\section{Sweeping loss at RF breakdown with a direct field}

Electrons in a microwave gap reach the walls by diffusion. A direct field across the gap adds a steady drift toward one wall, and ionization must make up for the combined loss. For two absorbing plates a distance $d$ apart, an electron diffusion coefficient $D$ and a steady drift velocity $v$ across the gap, the ionization frequency at breakdown is
\begin{equation}
\bar\nu_i = D\left[\left(\frac{\pi}{d}\right)^2+\left(\frac{v}{2D}\right)^2\right].
\label{eq:result}
\end{equation}
Here $\bar\nu_i$ is the number of ionizations per electron and per unit time, averaged over one RF cycle. The derivation below starts from the electron balance in the gap and ends with a helium gap beside a charged dielectric window.

\subsection{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The window surface lies at $x=0$ and a facing dielectric plate at $x=d$. Both are wide and uniform, and the electron density $n(x,t)$ depends on $x$ and on time.
\item \textbf{RF field.} The RF field has frequency $f$, is parallel to the plates and has the same amplitude $E_r$ throughout the gap. It therefore drives no drift along $x$.
\item \textbf{Direct field.} The window surface carries the charge density $-\sigma$ and the facing surface $+\sigma$, with $\sigma\ge 0$ and no direct field behind either surface. By Gauss's law the field in the gap has the magnitude $E_0=\sigma/\varepsilon_0$ and points toward the window. Electrons are pushed the other way, toward positive $x$. The surface charges stay fixed during the growth considered here, and the space charge of the electrons is left out.
\item \textbf{Transport.} The electron flux along $x$ is the sum of drift and diffusion,
\begin{equation}
\Gamma = n v - D\frac{\partial n}{\partial x},\qquad v=\mu E_0,
\label{eq:flux}
\end{equation}
with a constant diffusion coefficient $D>0$ and a constant mobility $\mu>0$.
\item \textbf{Ionization.} Each electron ionizes at the rate $\nu_i(t)\ge 0$, which is uniform in $x$ and periodic with period $1/f$. No other process in the gas creates or removes electrons.
\item \textbf{Walls.} Both surfaces absorb electrons and emit none. This is expressed by $n(0,t)=n(d,t)=0$.
\end{enumerate}

Breakdown is defined as the boundary between two cases: an initial electron population that dies out, and one that grows from cycle to cycle.

\subsection{Step 1: the electron balance}

In a thin layer of the gap, the density changes through the difference between the fluxes entering and leaving, and through ionization:
\begin{equation}
\frac{\partial n}{\partial t} = -\frac{\partial \Gamma}{\partial x}+\nu_i(t)\,n .
\end{equation}
Inserting the flux (\ref{eq:flux}) with constant $v$ and $D$ gives
\begin{equation}
\frac{\partial n}{\partial t} = D\frac{\partial^2 n}{\partial x^2}-v\frac{\partial n}{\partial x}+\nu_i(t)\,n .
\label{eq:balance}
\end{equation}
The equation is linear in $n$. The size of the initial population therefore has no influence on whether it grows.

\subsection{Step 2: removing the modulation within a cycle}

Let $\bar\nu_i$ be the mean of $\nu_i(t)$ over one period, and define
\begin{equation}
G(t)=\exp\left\{\int_0^t\left[\nu_i(t')-\bar\nu_i\right]dt'\right\}.
\label{eq:G}
\end{equation}
The integrand has zero mean over a period, so $G$ is itself periodic. It describes a modulation and no lasting growth.

Write $n=G(t)N(x,t)$. The time derivative of $G$ is $(\nu_i-\bar\nu_i)G$, and $G$ does not depend on $x$. After division by $G$, equation (\ref{eq:balance}) becomes
\begin{equation}
\frac{\partial N}{\partial t} = D\frac{\partial^2 N}{\partial x^2}-v\frac{\partial N}{\partial x}+\bar\nu_i N .
\label{eq:N}
\end{equation}
The cycle average is thus the quantity that decides about breakdown, whatever the shape of $\nu_i(t)$ within the cycle.

The size of the modulation can be bounded too. Within one period the integral of $\nu_i$ lies between $0$ and $\bar\nu_i/f$, because $\nu_i$ is nowhere negative. The integral of $\bar\nu_i$ lies in the same interval. Their difference has a magnitude of at most $\bar\nu_i/f$, which gives
\begin{equation}
e^{-\bar\nu_i/f}\le G(t)\le e^{\bar\nu_i/f}.
\label{eq:bound}
\end{equation}

\subsection{Step 3: removing the drift term}

The first derivative in (\ref{eq:N}) can be removed by an exponential factor. Set
\begin{equation}
N(x,t)=e^{ax}u(x,t)
\end{equation}
with a constant $a$ still to be chosen. The derivatives are
\begin{align}
\frac{\partial N}{\partial x}&=e^{ax}\left(\frac{\partial u}{\partial x}+au\right),\\
\frac{\partial^2 N}{\partial x^2}&=e^{ax}\left(\frac{\partial^2 u}{\partial x^2}+2a\frac{\partial u}{\partial x}+a^2u\right).
\end{align}
Inserting them and dividing by $e^{ax}$ yields
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2 u}{\partial x^2}+(2Da-v)\frac{\partial u}{\partial x}+(Da^2-va+\bar\nu_i)u .
\end{equation}
The choice
\begin{equation}
a=\frac{v}{2D}
\end{equation}
makes the coefficient of the first derivative vanish. With $v=2Da$, the remaining terms combine as $Da^2-va=-Da^2$. The result is a pure diffusion equation with a shifted source:
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2 u}{\partial x^2}+(\bar\nu_i-Da^2)u .
\label{eq:u}
\end{equation}
Since $e^{ax}$ is nowhere zero, the wall conditions carry over unchanged: $u(0,t)=u(d,t)=0$. The drift now acts as a uniform loss with the frequency $Da^2=v^2/(4D)$.

\subsection{Step 4: modes and their growth rates}

The functions $\sin(m\pi x/d)$ with $m=1,2,3,\dots$ vanish at both walls and form a complete set for square-integrable functions on the gap. Each is reproduced by the second derivative with the factor $-(m\pi/d)^2$. In (\ref{eq:u}), mode $m$ therefore changes as $\exp[(\bar\nu_i-\lambda_m)t]$, where
\begin{equation}
\lambda_m=D\left[\left(\frac{m\pi}{d}\right)^2+a^2\right].
\label{eq:lambda}
\end{equation}
For an initial density $n_0(x)$ that is continuous, nowhere negative and not zero throughout, the solution is
\begin{equation}
n(x,t)=G(t)\,e^{ax}\sum_{m=1}^{\infty}c_m\sin\left(\frac{m\pi x}{d}\right)e^{(\bar\nu_i-\lambda_m)t}.
\label{eq:series}
\end{equation}
At $t=0$ one has $G=1$. Multiplying by $e^{-ax}\sin(m\pi x/d)$ and integrating over the gap gives the coefficients, because the sines are orthogonal and each squared sine integrates to $d/2$:
\begin{equation}
c_m=\frac{2}{d}\int_0^d n_0(x)\,e^{-ax}\sin\left(\frac{m\pi x}{d}\right)dx .
\end{equation}

\subsection{Step 5: the threshold}

Two facts single out the first mode.

First, $c_1>0$. The function $\sin(\pi x/d)$ is positive between the plates, so the integrand of $c_1$ is nowhere negative and is positive wherever initial electrons are present. Every such initial population contains the first mode.

Second, the higher modes fall behind the first. Their amplitudes relative to it contain the factor
\begin{equation}
e^{-(\lambda_m-\lambda_1)t}=\exp\left[-\frac{\pi^2D}{d^2}(m^2-1)t\right].
\end{equation}
All $|c_m|$ stay below the common bound $(2/d)\int_0^d n_0e^{-ax}dx$, so the sum of these relative contributions tends to zero at long times. The density approaches
\begin{equation}
n(x,t)\to c_1\,G(t)\,e^{ax}\sin\left(\frac{\pi x}{d}\right)e^{(\bar\nu_i-\lambda_1)t}
\end{equation}
in the sense that the relative error of the mode amplitude vanishes. The population grows for $\bar\nu_i>\lambda_1$ and dies out for $\bar\nu_i<\lambda_1$. The boundary is $\bar\nu_i=\lambda_1$. With $a=v/(2D)$ this is equation (\ref{eq:result}), which completes the derivation.

\subsection{Check by counting electrons at the walls}

At threshold the spatial profile is $N_s=A\,e^{ax}\sin(\pi x/d)$ with an arbitrary amplitude $A>0$. Electron conservation must hold for it: ionization in the gap has to equal the flux into both plates.

The density is zero at the walls, so the drift part of the flux vanishes there and diffusion carries the electrons out. The losses per unit area are
\begin{align}
\text{at the window:}\quad & D N_s'(0)=A D\frac{\pi}{d},\\
\text{at the facing plate:}\quad & -D N_s'(d)=A D\frac{\pi}{d}\,e^{ad}.
\end{align}
The number of electrons per unit area is
\begin{equation}
\int_0^d N_s\,dx=A\,\frac{(\pi/d)\left(1+e^{ad}\right)}{(\pi/d)^2+a^2}.
\end{equation}
Dividing the total loss by this number gives $D[(\pi/d)^2+a^2]$, in agreement with (\ref{eq:result}).

The same profile shows the sweeping directly. The facing plate receives $e^{ad}$ times as many electrons as the window. Setting $N_s'=0$ gives $\cot(\pi x/d)=-ad/\pi$, which places the density maximum at
\begin{equation}
x_{\max}=\frac d2+\frac d\pi\arctan\left(\frac{ad}{\pi}\right).
\label{eq:peak}
\end{equation}
It moves from the midplane toward the facing plate as $v$ grows.

\subsection{Reading the result}

\paragraph{Shortened diffusion length.} Without a direct field, (\ref{eq:result}) reads $\bar\nu_i=D/\Lambda_0^2$ with $\Lambda_0=d/\pi$. The drift keeps this form if the length is replaced by $\Lambda$:
\begin{equation}
\bar\nu_i=\frac{D}{\Lambda^2},\qquad
\frac{1}{\Lambda^2}=\frac{1}{\Lambda_0^2}+\left(\frac{v}{2D}\right)^2 .
\label{eq:length}
\end{equation}
For $v\neq 0$ the length $\Lambda$ is smaller than $\Lambda_0$. A gap with sweeping has the same threshold frequency as a narrower gap of width $\pi\Lambda$ without it, at equal $D$.

\paragraph{Sign of the window charge.} Reversing both surface charges reverses $v$. Mirroring the gap by $x\to d-x$ restores the original equation and wall conditions. The threshold must therefore be even in $v$, and the sweeping term is indeed quadratic. The sign of the charge decides which plate collects more electrons and leaves the required $\bar\nu_i$ unchanged.

\paragraph{Voltage form.} Let $V=E_0d$ be the direct voltage across the gap and $U_k=D/\mu$. Then $v/(2D)=V/(2U_kd)$, and
\begin{equation}
\bar\nu_i=\frac{\pi^2D}{d^2}\left[1+\left(\frac{V}{2\pi U_k}\right)^2\right].
\label{eq:voltage}
\end{equation}
The sweeping term equals the diffusion term at $V=2\pi U_k$. At fixed $U_k$, this voltage does not depend on the gap width.

\paragraph{Ionizations per transit.} For $v>0$ the drift time across the gap is $d/v$. With $\beta=vd/D=V/U_k$, the number of ionizations per electron in that time is
\begin{equation}
\frac{\bar\nu_i d}{v}=\frac{\pi^2}{\beta}+\frac{\beta}{4}
=\pi+\left(\frac{\pi}{\sqrt\beta}-\frac{\sqrt\beta}{2}\right)^2\ge\pi .
\label{eq:transit}
\end{equation}
Equality holds at $\beta=2\pi$. One ionization per drift time is thus not enough for breakdown.

\subsection{From ionization frequency to RF field}

Equation (\ref{eq:result}) states how much ionization is needed. How much is supplied depends on both fields, since both can heat the electrons. Write the supply as $\bar\nu_i=F(E_r,E_0)$, with $F$ differentiable and $\partial F/\partial E_r>0$. The RF breakdown amplitude $E_r$ then solves
\begin{equation}
F(E_r,E_0)=\frac{\pi^2D}{d^2}+\frac{\mu^2E_0^2}{4D}.
\end{equation}
Differentiating along the threshold, with $D$ and $\mu$ constant, gives
\begin{equation}
\frac{dE_r}{dE_0}=\frac{\mu^2E_0/(2D)-\partial F/\partial E_0}{\partial F/\partial E_r}.
\label{eq:slope}
\end{equation}
The direct field raises the RF breakdown amplitude where the added sweeping loss exceeds the added ionization, and lowers it where the added ionization is larger. A higher required $\bar\nu_i$ does not by itself imply a higher RF breakdown field.

\subsection{Illustration: helium beside a charged window}

Helium process gas fills a gap of 1 cm between a dielectric window and a facing dielectric plate. The RF frequency is 2.45 GHz, and the window charge produces a direct voltage of 20 V across the gap. The transport coefficients are those of a model gas: an assumed diffusion coefficient $D$ of 40 m$^2$/s and an assumed ratio $U_k=D/\mu$ of 5 V. The results below belong to this model and are not measured properties of helium.

\textbf{Field and drift.} The direct field is $E_0=V/d$, or 20 V/cm. By $\sigma=\varepsilon_0E_0$ it corresponds to a surface charge density of 17.7 nC/m$^2$, negative on the window. The mobility $\mu=D/U_k$ is 8 m$^2$/(V\,s), and the drift velocity $v=\mu E_0$ is 16 km/s toward the facing plate.

\textbf{Ionization frequency.} The two terms of (\ref{eq:result}) are
\begin{itemize}
\item diffusion, $D(\pi/d)^2$: 3.95 per microsecond;
\item sweeping, $v^2/(4D)$: 1.60 per microsecond.
\end{itemize}
Breakdown thus requires $\bar\nu_i$ to be 5.55 ionizations per electron and microsecond. This is 1.41 times the value without window charge. Sweeping is the smaller of the two terms, as it must be for a voltage below $2\pi U_k$, which is 31.4 V here.

The ionization frequency $\bar\nu_i$ at breakdown and its two terms are plotted against the direct voltage $V$, with the gap width of 1 cm, $D$ = 40 m$^2$/s and $U_k$ = 5 V held fixed. The diffusion term stays constant while the sweeping term grows as $V^2$. They cross at $V=2\pi U_k$, where the total is twice its value without window charge, and beyond this voltage sweeping is the larger loss.

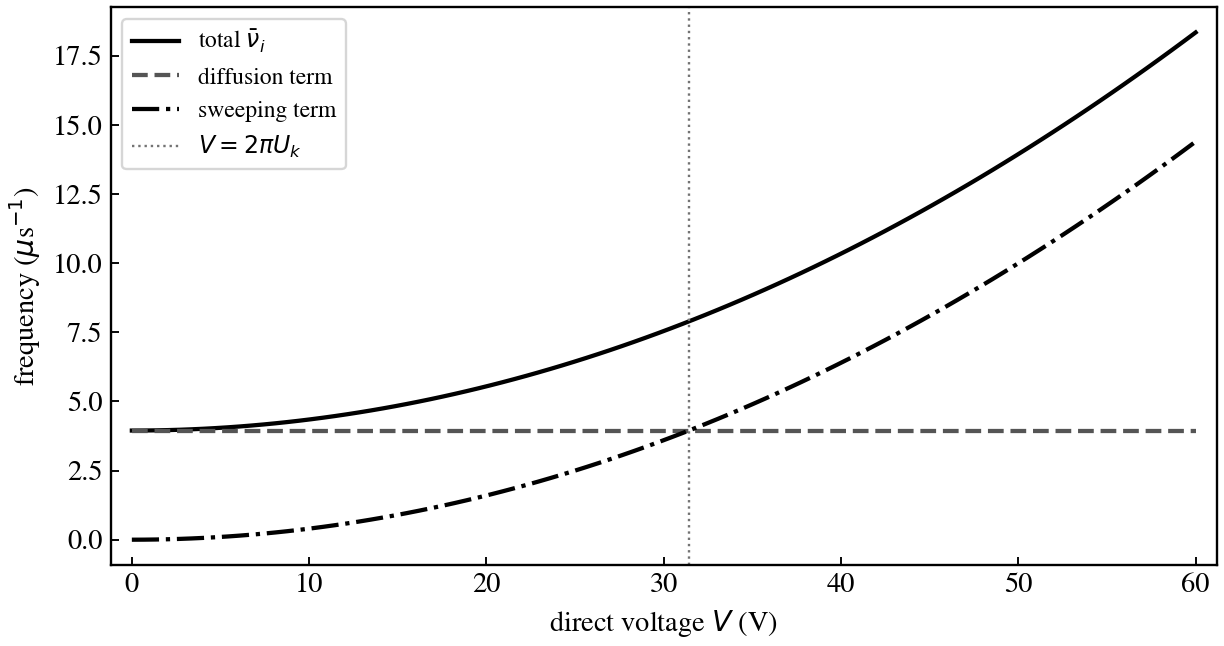

\textbf{Diffusion length.} By (\ref{eq:length}) the length falls from 3.18 mm to 2.69 mm. The charged gap has the threshold frequency of an uncharged gap that is 8.44 mm wide.

\textbf{Distribution of the loss.} The facing plate collects 7.39 times as many electrons as the window. By (\ref{eq:peak}) the density maximum lies 6.80 mm from the window. The number of ionizations per drift time is 3.47, above the minimum $\pi$ of (\ref{eq:transit}).

\textbf{Modulation within a cycle.} At 2.45 GHz the bound (\ref{eq:bound}) keeps $G(t)$ between 0.9977 and 1.002. At threshold the density in this model therefore stays nearly constant through each RF cycle, while the cycle-averaged ionization balances diffusion and sweeping together.